\section*{Good output lost during an exponential defect-density ramp}

A wafer started at time $t$ after the beginning of a production ramp meets the defect density
\begin{equation}
D(t)=D_f+(D_0-D_f)\,e^{-t/\tau},\qquad D_0>D_f\ge 0,\quad \tau>0 .
\label{eq:ramp}
\end{equation}
Here $D_0$ is the density at the start of the ramp, $D_f$ the mature density and $\tau$ the learning time. The following conventions hold throughout.
\begin{itemize}
\item $D$ counts fatal defects per unit area: one such defect anywhere on a die of area $A$ makes the die bad.
\item The number of fatal defects on a die is Poisson distributed with mean $AD$.
\item Wafers are started at a constant rate $S$, and each carries $G$ dies. All die counts are expected values.
\item The time $t$ labels the start of a wafer. The time a wafer spends in the line therefore shifts the date at which its dies come out, but not the number of good dies counted for it.
\end{itemize}
The loss is measured against a line that runs at the mature yield from $t=0$ on.

\subsection*{Problem 1: The deficit at one moment}

Find the yield $Y(t)$ and the mature yield $Y_f$. Show that the deficit $Y_f-Y(t)$ depends on $A$, $D_0$ and $D_f$ through $Y_f$ and one further dimensionless number. At what rate are good dies lost?

\paragraph{Solution.}
A die is good if it carries no fatal defect. A Poisson variable of mean $m$ is zero with probability $e^{-m}$, so
\begin{equation}
Y(t)=e^{-AD(t)},\qquad Y_f=e^{-AD_f}.
\end{equation}
Inserting the ramp \eqref{eq:ramp} splits the exponential into two factors:
\begin{equation}
Y(t)=e^{-AD_f}\,\exp\!\left[-A(D_0-D_f)e^{-t/\tau}\right].
\end{equation}
The first factor is $Y_f$. With the number of excess defects per die at the start,
\begin{equation}
x=A(D_0-D_f),
\end{equation}
the deficit becomes
\begin{equation}
Y_f-Y(t)=Y_f\left[1-\exp\!\left(-x\,e^{-t/\tau}\right)\right].
\label{eq:deficit}
\end{equation}
It starts at $Y_f(1-e^{-x})$ and falls steadily to zero. Since $SG$ dies are started per unit time, good dies are lost at the rate $SG\,[Y_f-Y(t)]$.

\subsection*{Problem 2: The deficit of the whole ramp}

Define the total yield deficit
\begin{equation}
L=\int_0^\infty \left[Y_f-Y(t)\right]dt .
\end{equation}
Show that it is finite, and express it through the function
\begin{equation}
\mathrm{Ein}(z)=\int_0^z\frac{1-e^{-u}}{u}\,du .
\label{eq:ein}
\end{equation}

\paragraph{Solution.}
For $u\ge 0$ the inequality $1-e^{-u}\le u$ holds. The integrand is therefore at most $Y_f\,x\,e^{-t/\tau}$, whose integral is $\tau Y_f x$, and $L$ is finite.

Now use the excess defects per die at time $t$ as the variable:
\begin{equation}
u=x\,e^{-t/\tau},\qquad du=-\frac{u}{\tau}\,dt,\qquad dt=-\tau\,\frac{du}{u}.
\end{equation}
As $t$ runs from $0$ to $\infty$, $u$ runs from $x$ down to $0$. The minus sign reverses the limits, and \eqref{eq:deficit} gives
\begin{equation}
L=\tau Y_f\int_0^x\frac{1-e^{-u}}{u}\,du=\tau\,Y_f\,\mathrm{Ein}\!\left(A(D_0-D_f)\right).
\label{eq:main}
\end{equation}
$L$ has the dimension of time. The expected number of good dies lost is
\begin{equation}
N=S\,G\,L .
\label{eq:dies}
\end{equation}
Dividing $L$ by $Y_f$ gives a second reading: the ramp costs as many good dies as a mature line makes in the time $\tau\,\mathrm{Ein}(x)$.

\subsection*{Problem 3: Getting a number from Ein}

(a) Find a lower and an upper bound for $\mathrm{Ein}(x)$ in elementary functions. (b) Derive a power series and say when its partial sums enclose the value. (c) Find a form that separates the logarithmic growth at large $x$.

\paragraph{Solution.}
(a) Write the integrand of \eqref{eq:ein} as
\begin{equation}
\psi(u)=\frac{1-e^{-u}}{u}=\int_0^1 e^{-uv}\,dv .
\label{eq:psi}
\end{equation}
For each $v>0$ the exponential falls as $u$ grows, so $\psi$ falls strictly from its limit $\psi(0)=1$. On the interval from $0$ to $x$ it lies between $\psi(x)$ and $1$. Integration over this interval gives, for $x>0$,
\begin{equation}
1-e^{-x}<\mathrm{Ein}(x)<x .
\label{eq:bounds}
\end{equation}
Multiplied by $\tau Y_f$, the left side is the initial deficit times the learning time. This product thus underestimates $L$. The right side is what results if the yield is linearised in the excess density, and it overestimates $L$.

(b) The exponential series converges for every $u$ and may be integrated term by term:
\begin{equation}
\mathrm{Ein}(x)=\sum_{k=1}^{\infty}\frac{(-1)^{k+1}x^k}{k\,k!}
=x-\frac{x^2}{4}+\frac{x^3}{18}-\frac{x^4}{96}+\cdots
\label{eq:series}
\end{equation}
The ratio of the sizes of successive terms is $xk/(k+1)^2$. From $(k-1)^2\ge 0$ follows $(k+1)^2\ge 4k$, so this ratio is at most $x/4$. For $0<x<4$ the terms shrink steadily to zero while their signs alternate. Two successive partial sums then enclose $\mathrm{Ein}(x)$.

(c) Split the integral \eqref{eq:ein} at $u=1$ and integrate $1/u$ separately above that point:
\begin{equation}
\mathrm{Ein}(x)=\int_0^1\frac{1-e^{-u}}{u}\,du+\ln x-\int_1^x\frac{e^{-u}}{u}\,du .
\end{equation}
Extend the last integral to infinity and add back the surplus $E_1(x)=\int_x^\infty (e^{-u}/u)\,du$. The remaining constant is a known integral representation of Euler's constant $\gamma$,
\begin{equation}
\gamma=\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du ,
\end{equation}
and therefore
\begin{equation}
\mathrm{Ein}(x)=\ln x+\gamma+E_1(x).
\label{eq:log}
\end{equation}
Replacing $1/u$ by its largest value $1/x$ in $E_1$ shows that $0<E_1(x)<e^{-x}/x$. At large $x$ the loss thus grows with the logarithm of the initial excess density.

The figure compares $\mathrm{Ein}(x)$ with its two bounds from \eqref{eq:bounds} and with the logarithmic form $\ln x+\gamma$, as functions of the initial excess defects per die $x$. At small $x$ the function lies close to both bounds. As $x$ grows, it separates from them and merges with the logarithmic curve.

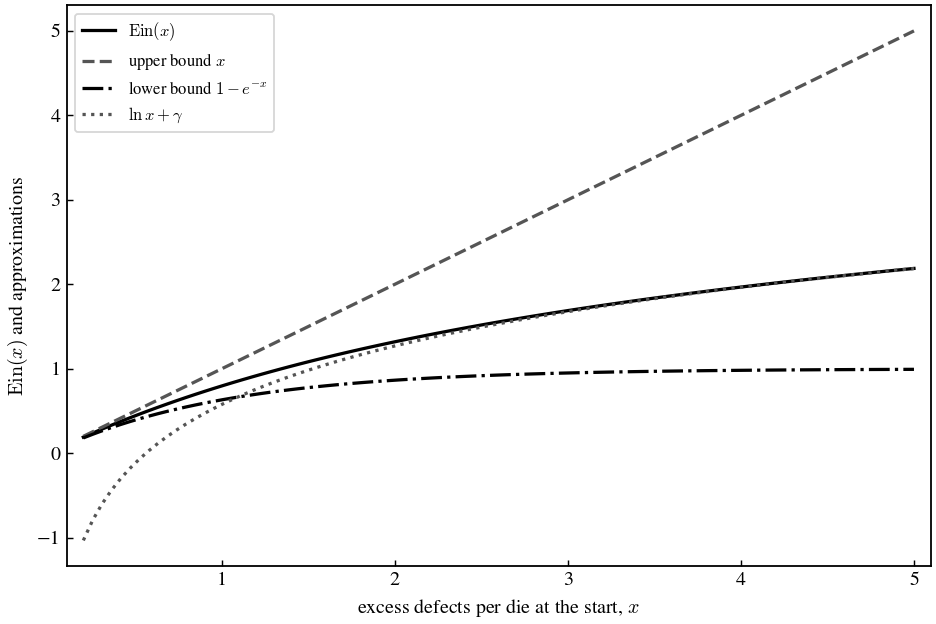

\subsection*{Problem 4: A finite planning horizon}

A plan covers the wafers started between $0$ and $T$. Find the deficit $L(T)$ inside the horizon. How long a horizon is sufficient for the part left outside to be less than a fraction $\varepsilon$ of $L$, where $0<\varepsilon<1$?

\paragraph{Solution.}
The substitution of Problem 2 applies unchanged, except that $u$ now ends at $x\,e^{-T/\tau}$:
\begin{equation}
L(T)=\tau Y_f\left[\mathrm{Ein}(x)-\mathrm{Ein}\!\left(x\,e^{-T/\tau}\right)\right].
\label{eq:finite}
\end{equation}
The part outside the horizon is $\tau Y_f\,\mathrm{Ein}(x\,e^{-T/\tau})$. By the upper bound in \eqref{eq:bounds} it is less than $\tau Y_f\,x\,e^{-T/\tau}$. It is therefore sufficient that $x\,e^{-T/\tau}\le\varepsilon\,\mathrm{Ein}(x)$, which means
\begin{equation}
T\ge\tau\ln\frac{x}{\varepsilon\,\mathrm{Ein}(x)} .
\label{eq:horizon}
\end{equation}
The good dies expected from the wafers started inside the horizon are the mature output less the loss:
\begin{equation}
N_{\mathrm{good}}(T)=S\,G\left[Y_f\,T-L(T)\right].
\label{eq:good}
\end{equation}

\subsection*{Problem 5: Learn faster or start cleaner?}

One project shortens the learning time from $\tau$ to $(1-c)\tau$. Another lowers the initial excess density from $D_0-D_f$ to $(1-c)(D_0-D_f)$. Both leave $D_f$ unchanged, and $0<c<1$. Which one saves more good dies over the whole ramp?

\paragraph{Solution.}
In \eqref{eq:main} the learning time is a plain factor. Faster learning therefore saves
\begin{equation}
\Delta L_\tau=c\,L=c\,\tau Y_f\,\mathrm{Ein}(x).
\label{eq:savetau}
\end{equation}

A cleaner start replaces $x$ by $(1-c)x$ and saves
\begin{equation}
\Delta L_D=\tau Y_f\left[\mathrm{Ein}(x)-\mathrm{Ein}\!\left((1-c)x\right)\right].
\label{eq:saved}
\end{equation}
This has a direct meaning. The original ramp reaches the lower excess density at
\begin{equation}
t_c=\tau\ln\frac{1}{1-c},
\label{eq:skip}
\end{equation}
and from there on it runs through the same densities as the ramp with the cleaner start. The cleaner start thus skips the first stretch $t_c$ of the original ramp, and \eqref{eq:saved} equals $L(t_c)$ from \eqref{eq:finite}.

To compare the two savings, set $u=zv$ in \eqref{eq:ein}:
\begin{equation}
\frac{\mathrm{Ein}(z)}{z}=\int_0^1\psi(zv)\,dv .
\end{equation}
Since $\psi$ falls strictly, so does this ratio. At the smaller argument $(1-c)x$ the ratio is larger than at $x$, hence
\begin{equation}
\mathrm{Ein}\!\left((1-c)x\right)>(1-c)\,\mathrm{Ein}(x)
\quad\Longrightarrow\quad
\Delta L_D<c\,\tau Y_f\,\mathrm{Ein}(x)=\Delta L_\tau .
\end{equation}
For equal fractional cuts, faster learning saves more. The argument compares good dies and leaves the costs of the two projects aside.

For a small change of the initial density alone, differentiation of \eqref{eq:main} gives the marginal loss
\begin{equation}
\frac{\partial L}{\partial D_0}=\tau Y_f\,\frac{1-e^{-x}}{D_0-D_f}
=\tau\,\frac{Y_f-Y(0)}{D_0-D_f}.
\end{equation}
It needs the two end yields and the two end densities, but not the function $\mathrm{Ein}$.

\subsection*{Problem 6: A mobile processor}

A mobile processor has a die area of 100 mm$^2$. Its defect density falls from $D_0=1.0$ cm$^{-2}$ towards $D_f=0.1$ cm$^{-2}$. Assume a learning time of 20 weeks, a start rate of 1000 wafers per week and 600 dies per wafer. These three values are assumed parameters of a model line, and the die counts below belong to that model.

(a) Find the end yields and the total loss. (b) Find the loss and the good output for wafers started in the first 52 weeks. (c) Compare a cut of 10\% in the learning time with the same fractional cut in the initial excess density.

\paragraph{Solution.}
(a) The die area is 1.0 cm$^2$, so the die starts with
\begin{equation}
x=A(D_0-D_f)=0.90
\end{equation}
excess defects. The yield rises from $Y(0)=0.368$ towards $Y_f=0.905$.

Since $x<4$, the partial sums of \eqref{eq:series} enclose the value of $\mathrm{Ein}(x)$. Four terms give 0.73117, and five terms give 0.73215. The integral itself is
\begin{equation}
\mathrm{Ein}(x)=0.73204.
\end{equation}
It lies between the bounds 0.593 and 0.90 from \eqref{eq:bounds}. Equation \eqref{eq:main} then gives
\begin{equation}
L=\tau\,Y_f\,\mathrm{Ein}(x)=13.2\ \text{weeks},
\end{equation}
and with \eqref{eq:dies} the whole ramp loses
\begin{equation}
N=S\,G\,L=7.95\ \text{million good dies}.
\end{equation}
A mature line makes this number in $\tau\,\mathrm{Ein}(x)=14.6$ weeks.

The table follows the ramp in steps of one learning time. Its last column is $L(t)/L$ from \eqref{eq:finite}, the share of the total loss already incurred.

\begin{center}
\begin{tabular}{cccc}
\hline
$t/\tau$ & $D$ (cm$^{-2}$) & $Y$ & $L(t)/L$ \\
\hline
0 & 1.0 & 0.368 & 0 \\
1 & 0.431 & 0.650 & 0.583 \\
2 & 0.222 & 0.801 & 0.839 \\
3 & 0.145 & 0.865 & 0.939 \\
\hline
\end{tabular}
\end{center}

(b) For $T=52$ weeks, \eqref{eq:finite} gives $L(T)=12.1$ weeks, or 7.23 million good dies lost. By \eqref{eq:good} the wafers started in this period yield
\begin{equation}
N_{\mathrm{good}}(T)=21.0\ \text{million good dies}.
\end{equation}
The loss is 25.6\% of what a mature line would make from the same starts. If less than 1\% of the total loss is to fall outside the plan, \eqref{eq:horizon} shows that a horizon of 96.2 weeks is sufficient.

(c) Cutting the learning time to 18 weeks saves, by \eqref{eq:savetau},
\begin{equation}
S\,G\,\Delta L_\tau=0.795\ \text{million good dies}.
\end{equation}
Lowering the initial density to 0.910 cm$^{-2}$ instead skips the first 2.11 weeks of the original ramp, by \eqref{eq:skip}. By \eqref{eq:saved} it saves
\begin{equation}
S\,G\,\Delta L_D=0.657\ \text{million good dies}.
\end{equation}
The cleaner start thus brings 82.6\% of the saving from faster learning, in agreement with the ordering derived in Problem 5.